You can get the number by counting squares. I'll use your plot to decide which route lets more electrons through a 9 eV gap insulator at 10 MV/cm: tunnelling all the way from the valence band to the conduction band, or tunnelling in from a contact whose electrons start 3 eV below the conduction band. The curves come from a semiclassical model in which both band edges have the same mass, 0.42 of the free-electron mass.

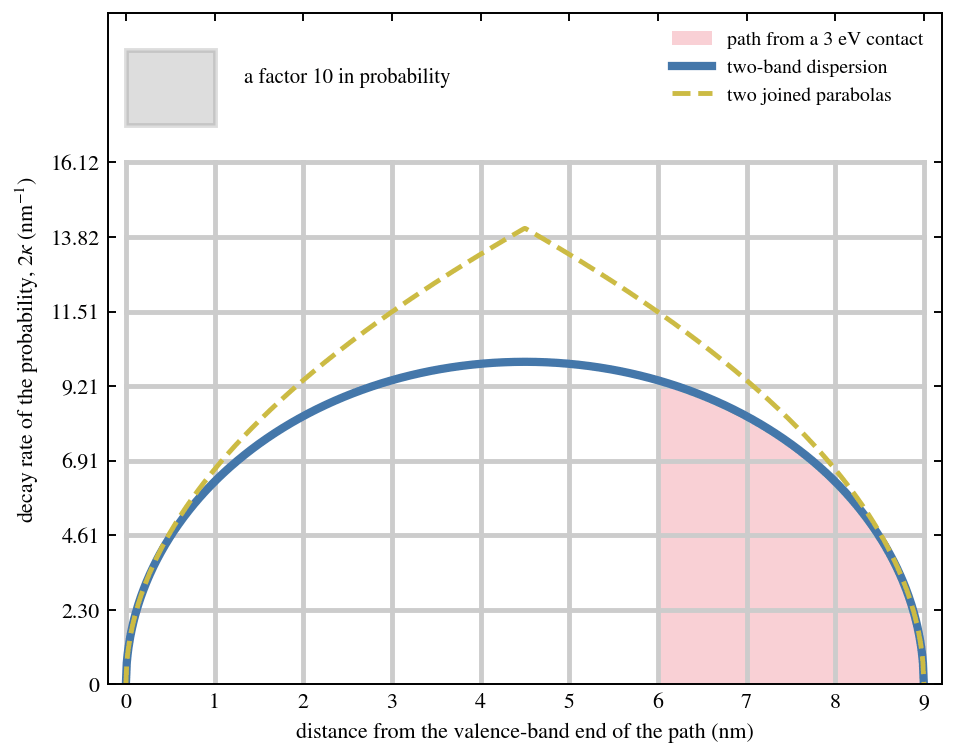

**Why squares work.** The height of the curve is the rate at which the logarithm of the probability falls per nanometre, so the area under it is the total fall. One grid box has an area of 1 nm × 2.30 nm⁻¹ = 2.30, which is $\ln 10$. Each box under the curve therefore costs one power of ten.

**The contact route.** Count the boxes in the pink region, pairing up the partly filled ones along the curved edge. Call the result $P$. The tunnelling factor for the contact electron is $10^{-P}$.

**The band-to-band route.** This needs the whole area under the blue curve, but you've already done most of the work. The curve is symmetric about 4.5 nm, so the three columns on the left hold another $P$ boxes. The three middle columns hold a little over four each, say 13 together. The full path costs about $2P+13$ powers of ten.

**The decision.** Both routes finish with the same pink stretch, so it cancels when you take their ratio. What's left is the unshaded area under the blue curve, $P+13$ boxes. Put in your count and you'll find the contact route ahead by more than twenty powers of ten. An error of one or two boxes won't matter.

The area gives only the exponential factor. The supply of electrons and the other prefactors aren't in it, but they would have to favour the band-to-band route by a similar factor to reverse the order.

**Does the choice of curve matter?** Repeat the count with the yellow dashed line, which treats each band as a separate parabola up to midgap. Most of the extra area lies to the left of 6 nm, where only the band-to-band electron has to go. The numbers change, but the contact's lead grows.

**What if your barrier isn't exactly 3 eV?** You can get that from the same plot. At this field the energy changes by 1 eV per nanometre, so the barrier height in eV is the distance in nanometres from the starting point to the right-hand end of the path. A 4 eV contact starts at 5 nm and adds one more column, a loss of slightly more than four powers of ten.

For a small change you don't even need a new count: the height of the blue curve at the pink region's left edge is the sensitivity. It's about four boxes high there, so an extra 0.1 eV adds a strip 0.1 nm wide containing about 0.4 box. That lowers the probability by a factor of $10^{0.4}\approx 2.5$. An uncertainty of 0.1 eV in the barrier is therefore serious if you want the size of the contact current, and irrelevant if you only want to know which of these two routes wins.

**Before you use this for a real oxide:** the equal masses are a model assumption. In silicon dioxide the topmost valence bands are much heavier than the conduction band, so don't take the full-path count as a prediction for that material. A heavier valence mass would raise the band-to-band cost much more than the contact cost, so it would strengthen the decision. Traps are a separate matter: they can offer routes that neither of your two areas describes.